STUDENT: My global model of a slab plasma multiplies the peak density by the full volume to get the ionisation, and takes the wall loss from the diffusion profile. The density then cancels from the balance. How can the shape of the profile still matter?

LECTURER: Because the two terms use different parts of the profile. The required ionisation frequency, meaning the value at which production equals loss, comes out too low by a factor π/2 in a slab. In a long cylinder the factor is 2.32. We derive both from stated premises.

1. The plasma is electropositive and quasi-neutral, with singly charged ions: n_e = n_i = n. The density and all coefficients are constant in time. Fluxes and fields are averages over the drive cycle.
2. Each electron ionises at the same frequency ν everywhere, and charge is lost at the walls alone.
3. Electrons and ions move by drift and diffusion with uniform mobilities μ_e, μ_i and uniform temperatures T_e, T_i. Temperatures are written as energies, so the Einstein relation reads D = μT/e. We take the limit μ_e/μ_i → ∞.
4. The slab plasma fills the gap −l/2 < x < l/2, is symmetric about x = 0, and has n = 0 at both walls. The sheath thickness is set to zero.

STUDENT: You have two species with two diffusion coefficients. Which one sets the loss?

LECTURER: A combination of them. Both species have the same source, so in the steady state

dΓ_i/dx = νn = dΓ_e/dx.

The difference Γ_i − Γ_e is therefore constant across the gap. By symmetry both fluxes vanish at x = 0, so the constant is zero and Γ_i = Γ_e = Γ. With n′ = dn/dx, the two flux laws are

Γ = μ_i n E − D_i n′
Γ = −μ_e n E − D_e n′.

Subtracting them gives the field:

E = −[(D_e − D_i)/(μ_i + μ_e)] n′/n.

Put this into the ion law and use the Einstein relations:

Γ = −D_a n′, with D_a = μ_i μ_e (T_e + T_i)/[e(μ_i + μ_e)].

For μ_e/μ_i → ∞ this becomes

D_a = μ_i (T_e + T_i)/e = D_i (1 + T_e/T_i).   (1)

This ambipolar coefficient is uniform, because every quantity in it is uniform.

STUDENT: Then the density obeys a linear equation, which has many solutions. Why should I accept a single cosine?

LECTURER: Insert Γ = −D_a n′ into dΓ/dx = νn:

D_a n″ + νn = 0.   (2)

The solution symmetric about the midplane is

n(x) = n₀ cos(Kx), with K² = ν/D_a,

where n₀ is the peak density. The condition n(l/2) = 0 requires Kl/2 to be π/2, 3π/2, 5π/2 and so on. From the second value onwards the cosine changes sign inside the gap, and a density cannot be negative. That leaves K = π/l, hence

n(x) = n₀ cos(πx/l)
ν = π² D_a/l².   (3)

Equation (3) is the ionisation frequency that the premises require.

STUDENT: A global model never solves that equation. It balances totals. Why should it be judged by (3)?

LECTURER: Because the balance of totals is the integral of the same equation. Integrate dΓ/dx = νn across the gap. Per unit wall area,

ν ∫ n dx = 2Γ_w,   (4)

where the integral runs from −l/2 to l/2 and Γ_w is the outward flux at one wall. The cosine gives

∫ n dx = (2/π) n₀ l
Γ_w = −D_a n′(l/2) = π D_a n₀/l.

Substituting both into (4):

ν (2/π) n₀ l = 2π D_a n₀/l, so ν = π² D_a/l².

The global balance reproduces (3) when both terms belong to the same profile.

Now make your replacement. Keep the wall flux, but write n₀ l for the integral. Call the resulting frequency ν_u:

ν_u n₀ l = 2π D_a n₀/l, so ν_u = 2π D_a/l².   (5)

Dividing (3) by (5):

ν/ν_u = π/2 = 1.571.   (6)

STUDENT: So the error is 57 per cent?

LECTURER: That depends on the reference, so state it. The required frequency is 57 per cent above your estimate. Your estimate is 36 per cent below the required frequency. The factor π/2 expresses both.

STUDENT: I can repair this easily. I replace the peak density by the average density everywhere in my balance.

LECTURER: Try it. The average is n̄ = (2/π) n₀. If you replace n₀ by n̄ on both sides of (5), you get

ν_u n̄ l = 2π D_a n̄/l.

The density cancels again, and ν_u is unchanged. Both sides were multiplied by the same number, so the ratio of production to loss stayed as it was.

The repair has to act on one side. You may keep n₀ in the flux and put n̄ in the volume term. Or you may use n̄ as the variable throughout and rewrite the flux correctly in terms of it:

Γ_w = π D_a n₀/l = π² D_a n̄/(2l).

Then ν n̄ l = 2Γ_w gives ν = π² D_a/l², as it should.

STUDENT: Is there a way to see the factor without computing the flux at all?

LECTURER: Yes. Let V be the plasma volume and L_w the total loss rate to the walls. The correct balance and yours are

ν n̄ V = L_w
ν_u n₀ V = L_w.

The right-hand sides are equal, because you used the true flux. Therefore

ν/ν_u = n₀/n̄.   (7)

The error factor is the peak density divided by the volume-averaged density. This step used a uniform ν and the same wall loss in both balances. It did not use the shape of the vessel.

STUDENT: Then a long cylinder should also give about π/2, since its profile falls from a peak on the axis to zero at the wall too.

LECTURER: The volume average is different. Take radius R and loss to the side wall alone, with premises 1 to 3 and n(R) = 0. The equality of fluxes follows as before: r(Γ_i − Γ_e) is constant along the radius and vanishes on the axis. The particle balance is

(1/r) d/dr (r dn/dr) + (ν/D_a) n = 0.

Its solutions are the Bessel functions J₀(Kr) and Y₀(Kr), again with K² = ν/D_a. Y₀ diverges on the axis, so a finite density requires

n(r) = n₀ J₀(Kr).

A density that is positive inside and zero at r = R needs KR = χ, where χ = 2.405 is the first positive zero of J₀. Thus

ν = χ² D_a/R².   (8)

For the average, use d/dz [z J₁(z)] = z J₀(z):

n̄ = (2/R²) ∫ n r dr = 2n₀ J₁(χ)/χ,

with the integral running from 0 to R. Equation (7) then gives

ν/ν_u = χ/[2J₁(χ)] = 2.32.   (9)

STUDENT: I would like to see that from the flux as well. Equation (7) feels too quick.

LECTURER: Since J₀′ = −J₁, the wall flux is

Γ_w = D_a n₀ χ J₁(χ)/R.

Your balance per unit length of cylinder is

ν_u n₀ πR² = 2πR Γ_w, so ν_u = 2χ J₁(χ) D_a/R².

Dividing (8) by this frequency returns (9).

STUDENT: Why is the cylinder so much worse than the slab? Is the Bessel profile that much narrower?

LECTURER: Separate the two effects. Averaged along a radius with equal weight per unit length, J₀(χr/R) has the mean 0.611. The cosine in the slab has the mean 0.637. The profile shape accounts for that difference. The volume average, however, weights each radius by 2r/R², which grows towards the wall, where the density is low. This brings the mean down to 0.432. The larger part of the change from slab to cylinder comes from the weighting.

STUDENT: I still object to n = 0 at the wall. The flux there is finite, so a zero density would need an infinite speed.

LECTURER: Then replace that premise. Let the ions reach the wall at a finite speed u_w, so that Γ_w = n(l/2) u_w, and keep everything else in the slab. The profile is still n₀ cos(Kx). Write θ = Kl/2. The wall condition reads

D_a K n₀ sin θ = u_w n₀ cos θ.

Multiplying by l/(2D_a n₀ cos θ) gives

θ tan θ = B, with B = u_w l/(2D_a).   (10)

On 0 < θ < π/2 the left side rises from zero without bound, so each B > 0 has one solution there. That is also the range in which the density stays positive up to the wall. The mean density is

n̄ = n₀ sin θ/θ,

and (7) gives

ν/ν_u = θ/sin θ.   (11)

The derivative of θ/sin θ is (sin θ − θ cos θ)/sin²θ. It is positive in this range, because tan θ > θ. The factor therefore rises from 1 for B → 0 to π/2 for B → ∞. The slab result (6) is the diffusive limit, B → ∞.

The error factor ν/ν_u of the slab is plotted here against B, which alone determines it through (10) and (11). It stays close to 1 for small B, reaches 1.13 at B = 1, and levels off just below π/2 for large B.

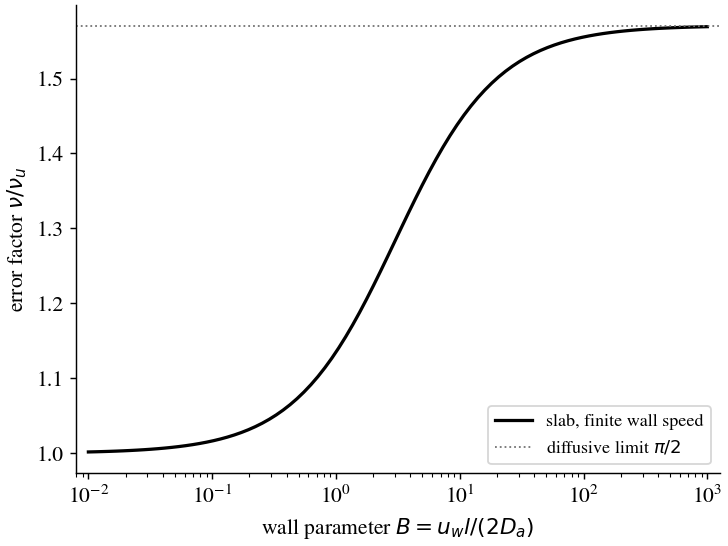

STUDENT: My code doesn't report an ionisation frequency. It reports an electron temperature. Does the error survive there?

LECTURER: It does, and its sign can be found. Let the ionisation frequency be ν = n_g K₀ exp(−ℰ/T_e), where n_g is the gas density, K₀ a constant rate coefficient and ℰ a constant activation energy. With (1), the balance reads

n_g K₀ exp(−ℰ/T_e) = g D_i (1 + T_e/T_i)/l².   (12)

The correct balance has g = π², and yours has g = 2π. Divide by (T_i + T_e) to collect the temperature dependence on one side:

G(T_e) = exp(−ℰ/T_e)/(T_i + T_e) = g D_i/(n_g K₀ l² T_i).

Its logarithmic derivative is

d ln G/dT_e = ℰ/T_e² − 1/(T_i + T_e).

For 0 < T_e ≤ ℰ this is positive, because ℰ(T_i + T_e) > ℰT_e ≥ T_e². So G rises with T_e in that range. Your smaller g demands a smaller G, and hence a lower electron temperature.

STUDENT: Then D_a changes too, since it contains T_e. Is the ratio of frequencies still π/2?

LECTURER: At equal D_a, yes. If your model finds its own temperature, its D_a is lower as well. The frequency it reports then falls short by more than π/2.

STUDENT: Put numbers on it: argon as the process gas at 1 Torr, between plates 2 cm apart.

LECTURER: We need model parameters, and these are assumed:

gas and ion temperature: 300 K
product n_g D_i: 10¹⁸ cm⁻¹ s⁻¹
rate coefficient K₀: 5 × 10⁻⁸ cm³ s⁻¹
activation energy ℰ: 17 eV

The results below belong to this model. The ideal gas law gives n_g = 3.22 × 10¹⁶ cm⁻³, so D_i = 31.1 cm²/s.

Solving (12) with g = π² gives T_e = 1.317 eV. Equation (1) then gives D_a = 1610 cm²/s. At this same D_a, the two frequencies are

required, from (3): ν = 3980 s⁻¹
peak density times full volume, from (5): ν_u = 2530 s⁻¹.

Their ratio is 1.571, which is π/2.

STUDENT: And with a finite speed at the wall?

LECTURER: Assume that the ions arrive at u_w = √(T_e/M), with the ion mass M = 39.948 amu. That is 1780 m/s, and (10) has B = 111. Equation (11) gives the factor 1.557, which is 0.89 per cent below π/2.

STUDENT: What temperature would my code have printed?

LECTURER: With n = 0 at the walls again, solving (12) with g = 2π gives T_e = 1.269 eV. That is 48 meV too low. At that temperature your code reports an ionisation frequency of 2440 s⁻¹, and the required value is 1.629 times as large. Replacing n₀ l by (2/π) n₀ l in the volume term turns g = 2π into g = π² and removes both errors.